# Electron current over a heterojunction spike: n-GaP/p-Si

**Conventions**

- Side 1 is the p-type semiconductor, side 2 the n-type one with the higher conduction band edge at the interface. The step is $\Delta E_c=E_{c2}(0)-E_{c1}(0)>0$.
- $V_{D1},V_{D2}>0$ are the equilibrium potential drops in the two depletion layers, and $V_D=V_{D1}+V_{D2}$.
- Forward bias $V=V_1+V_2>0$ makes the p side positive and reduces the drops to $V_{D1}-V_1$ and $V_{D2}-V_2$. Bias stays below $V_D$.
- $J_n>0$ is electric current from side 1 to side 2, so electrons move from side 2 to side 1.
- $q>0$ is the elementary charge, $k$ in $kT$ is Boltzmann's constant.

**Premises**

- Electrons are nondegenerate, and each side has one isotropic parabolic conduction valley, of mass $m_1$ or $m_2$.
- Every electron that reaches the interface from side 2 crosses it. Tunnelling is left out.
- The electron quasi-Fermi level is flat within each depletion layer and may jump at the interface.
- There is no generation or recombination in the depletion layers or at the interface.
- The neutral p region is field-free, in low injection and much longer than the diffusion length $L_n$.

## Problem 1. One-way flux

Find the electron flux towards the interface on side 2, in terms of the local density $n_2(0)$.

**Solution.** The occupation of a state is

$$f=\exp\left[\frac{E_{Fn2}-E_{c2}(0)}{kT}-\frac{\hbar^2k^2}{2m_2kT}\right].$$

Here $k$ is the wavevector when it stands without $T$. Summing over both spins gives the density

$$n_2(0)=\frac{2}{(2\pi)^3}\int f\,d^3k=N_{c2}\,e^{[E_{Fn2}-E_{c2}(0)]/kT},\qquad N_{c2}=2\left(\frac{m_2kT}{2\pi\hbar^2}\right)^{3/2}.$$

The flux weights each state with $v_z=\hbar k_z/m_2$ and keeps $k_z>0$, where $z$ points into side 1:

$$\Phi_{2\to1}=\frac{2}{(2\pi)^3}\int_{k_z>0}\frac{\hbar k_z}{m_2}f\,d^3k=\frac{m_2(kT)^2}{2\pi^2\hbar^3}\,e^{[E_{Fn2}-E_{c2}(0)]/kT}.$$

Dividing by the density,

$$\Phi_{2\to1}=v_R\,n_2(0),\qquad v_R=\sqrt{\frac{kT}{2\pi m_2}}.$$

## Problem 2. Net emission current

Add the return flux from side 1.

**Solution.** In a nondegenerate gas, moving $E_{Fn1}$ scales the occupation of every state by the same factor. The return flux is therefore $C\,n_1(0)$, with $C$ independent of $E_{Fn1}$.

Detailed balance fixes $C$. With one common Fermi level,

$$\frac{n_2(0)}{n_1(0)}=\frac{N_{c2}}{N_{c1}}e^{-\Delta E_c/kT},$$

and the net flux vanishes, so $C=v_R(N_{c2}/N_{c1})e^{-\Delta E_c/kT}$. Hence

$$J_n=qv_R\left[n_2(0)-n_1(0)\frac{N_{c2}}{N_{c1}}e^{-\Delta E_c/kT}\right].$$

## Problem 3. From the interface to the neutral edge

Let $n_p$ be the electron density at the edge of the neutral p region and $n_{p0}$ its equilibrium value. Express $J_n$ by these and $V$.

**Solution.** The conduction band edge of side 1 rises by $q(V_{D1}-V_1)$ from the interface to the neutral region. The top of the spike thus lies above the neutral p-side band edge $E_{cp}$ by

$$\Delta=E_{c2}(0)-E_{cp}=\Delta E_c-q(V_{D1}-V_1).$$

Take biases with $\Delta>0$. Flat quasi-Fermi levels give

$$n_1(0)=n_p\,e^{q(V_{D1}-V_1)/kT}.$$

On side 2, the level $E_{Fn2}$ lies $qV$ above the hole Fermi level $E_{Fp}$ of the p region. Since $n_{p0}=N_{c1}e^{(E_{Fp}-E_{cp})/kT}$,

$$n_2(0)=N_{c2}\,e^{(E_{Fp}+qV-E_{cp}-\Delta)/kT}=\frac{N_{c2}}{N_{c1}}\,n_{p0}\,e^{(qV-\Delta)/kT}.$$

Inserting both densities in the result of Problem 2,

$$J_n=qv_R\frac{N_{c2}}{N_{c1}}e^{-\Delta/kT}\left[n_{p0}e^{qV/kT}-n_p\right].$$

## Problem 4. Diffusion in the p region

Find the current that carries the injected electrons away from the edge.

**Solution.** Let $x$ run from the edge into the neutral region. With lifetime $\tau_n$ and $L_n=\sqrt{D_n\tau_n}$, the steady state obeys

$$D_n\frac{d^2n}{dx^2}=\frac{n-n_{p0}}{\tau_n}.$$

The solution that decays into the long region is $n-n_{p0}=(n_p-n_{p0})e^{-x/L_n}$. The electron flux at $x=0$ is $-D_n\,dn/dx$, so

$$J_n=\frac{qD_n}{L_n}(n_p-n_{p0}).$$

## Problem 5. The series formula

Eliminate $n_p$, and find the two limits.

**Solution.** No electrons are lost between interface and edge, so the currents of Problems 3 and 4 are equal. Define

$$R_d=\frac{L_n}{D_n},\qquad R_e=\frac{N_{c1}}{N_{c2}}\frac{e^{\Delta/kT}}{v_R}.$$

Then

$$\frac{J_nR_e}{q}=n_{p0}e^{qV/kT}-n_p,\qquad \frac{J_nR_d}{q}=n_p-n_{p0}.$$

Adding the two removes $n_p$ and gives the **Perlman–Feucht formula**:

$$\boxed{J_n=\frac{q\,n_{p0}\left(e^{qV/kT}-1\right)}{\dfrac{L_n}{D_n}+\dfrac{N_{c1}}{N_{c2}}\dfrac{e^{\Delta/kT}}{v_R}}}$$

Diffusion and emission act as resistances in series. With $r=R_e/R_d$, the edge density is

$$n_p=n_{p0}\,\frac{e^{qV/kT}+r}{1+r}.$$

*Limit $r\ll1$.* The current becomes the Shockley diffusion current, $J_n=(qD_nn_{p0}/L_n)(e^{qV/kT}-1)$.

*Limit $r\gg1$.* Let all donors, of density $N_{D2}$, be ionised. In equilibrium $n_2(0)=N_{D2}e^{-qV_{D2}/kT}$. By Problem 3 this equals $(N_{c2}/N_{c1})n_{p0}e^{-(\Delta E_c-qV_{D1})/kT}$. Therefore

$$J_n=qv_RN_{D2}\,e^{-q(V_{D2}-V_2)/kT}\left(1-e^{-qV/kT}\right).$$

This is Schottky-like: the barrier is the band bending on side 2.

The two terms are equal, $r=1$, at the spike height

$$\Delta^*=kT\ln\left(\frac{N_{c2}}{N_{c1}}\frac{v_RL_n}{D_n}\right).$$

There the current is half the Shockley value at the same bias.

## Problem 6. Bias dependence of the spike

Use the depletion approximation with uniform doping $N_{A1}$, $N_{D2}$, fully ionised, and no interface charge. Find $\Delta(V)$, the crossover bias and the logarithmic slope of $J_n$.

**Solution.** Poisson's equation gives the drops $qN_{A1}w_1^2/2\varepsilon_1$ and $qN_{D2}w_2^2/2\varepsilon_2$ for layer widths $w_1,w_2$. Charge neutrality requires $N_{A1}w_1=N_{D2}w_2$. The share of side 1 in the total drop is then

$$a=\frac{\varepsilon_2N_{D2}}{\varepsilon_1N_{A1}+\varepsilon_2N_{D2}}.$$

It does not depend on bias, so $V_{D1}=aV_D$, $V_1=aV$ and

$$\Delta(V)=\Delta E_c-qa(V_D-V).$$

The spike rises above the neutral edge with forward bias, and $R_e$ grows with it. Setting $\Delta=\Delta^*$,

$$V^*=V_D-\frac{\Delta E_c-\Delta^*}{qa}.$$

When $V^*$ is positive, diffusion is the larger resistance below it and emission the larger one above it.

For the slope, put $u=qV/kT$. Since $r\propto e^{au}$,

$$s=\frac{d\ln J_n}{du}=\frac{1}{1-e^{-u}}-\frac{a\,r}{1+r}.$$

For $u\gg1$ the slope falls from 1 at small $r$ to $1-a=V_2/V$ at large $r$.

## Problem 7. n-GaP/p-Si

An abrupt junction at 300 K has 5 × 10¹⁷ cm⁻³ acceptors in Si (side 1) and 10¹⁷ cm⁻³ donors in GaP (side 2). Find the crossover bias, and the electron current at 0.1 V and 0.6 V.

**Data.** Compiled values are the Si gap $E_{g1}=$ 1.12 eV (Wing 2021) and the static dielectric constants 11.7 for Si and 11.1 for GaP (Ioffe Institute).

The remaining parameters are assumed, and the results are those of this model junction:

- step $\Delta E_c=$ 0.3 eV;
- single-valley masses $m_1=$ 1.1 and $m_2=$ 0.8 electron masses;
- effective valence band density of states of side 1, $N_{v1}=$ 2 × 10¹⁹ cm⁻³;
- $D_n=$ 20 cm²/s and $L_n=$ 0.005 cm.

**Solution.**

*Band parameters.* The mass formula gives $N_{c1}=$ 2.90 × 10¹⁹ cm⁻³ and $N_{c2}=$ 1.80 × 10¹⁹ cm⁻³. The emission velocity is $v_R=$ 3.01 × 10⁶ cm/s. The minority density is

$$n_{p0}=\frac{N_{c1}N_{v1}}{N_{A1}}e^{-E_{g1}/kT},$$

which equals 177 cm⁻³.

*Band bending.* Aligning the Fermi levels of the two neutral regions gives

$$qV_D=E_{g1}+\Delta E_c-kT\ln\frac{N_{c2}}{N_{D2}}-kT\ln\frac{N_{v1}}{N_{A1}}.$$

Hence $V_D=$ 1.19 V. The share of Si is $a=$ 0.159, so the spike at zero bias stands $\Delta(0)=$ 0.110 eV above the neutral edge. It is positive there and grows with forward bias, as the formula's premise requires.

*Crossover.* Equal resistances need $\Delta^*=$ 0.159 eV, which is reached at

$V^*=$ 0.305 V.

*Currents.* The two biases lie on opposite sides of $V^*$:

| $V$ (V) | $\Delta$ (eV) | $r=R_e/R_d$ | $J_n$ (A/cm²) | slope $s$ |
|---|---|---|---|---|
| 0.1 | 0.126 | 0.282 | 4.15 × 10⁻¹² | 0.986 |
| 0.6 | 0.206 | 6.15 | 1.91 × 10⁻⁴ | 0.863 |

At the lower bias diffusion in Si is the larger resistance. At the higher bias emission over the GaP spike is the larger one, and the Shockley formula alone would give a current too large by the factor $1+r=$ 7.15.

The full series formula is compared with its diffusion and emission limits, each divided by the Shockley current at the same bias, for the junction at 300 K with $\Delta E_c=$ 0.3 eV and the dopings given above. The two limits cross at $V^*=$ 0.305 V, where the full current is half of either. Around this bias the current passes gradually from one limit towards the other, and it lies below both throughout.

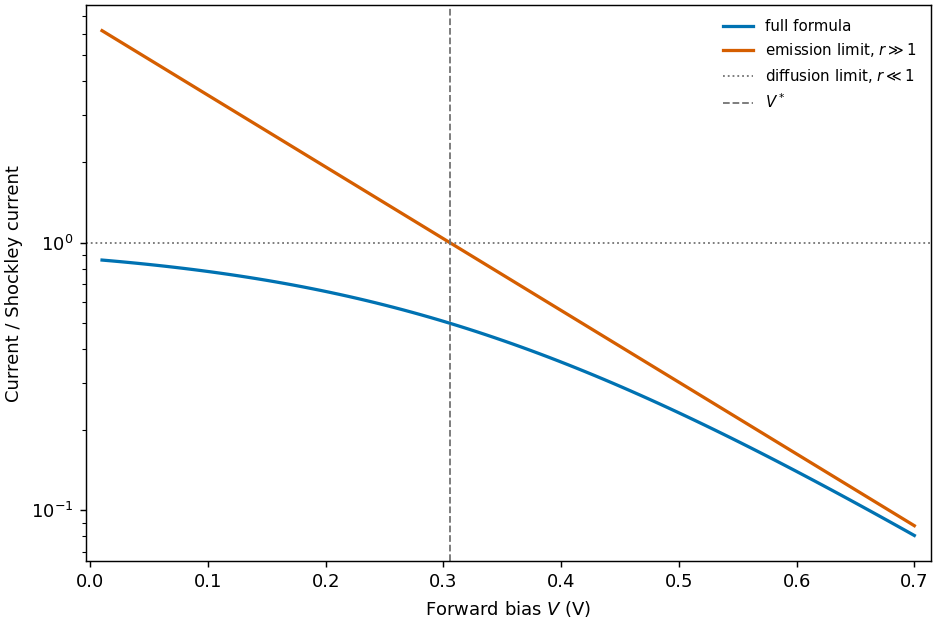

*Low injection.* The edge density satisfies $n_p\le n_{p0}e^{qV/kT}$. At 0.6 V this bound is 2.13 × 10¹² cm⁻³, less than a thousandth of the acceptor density, so the low-injection premise holds at both biases.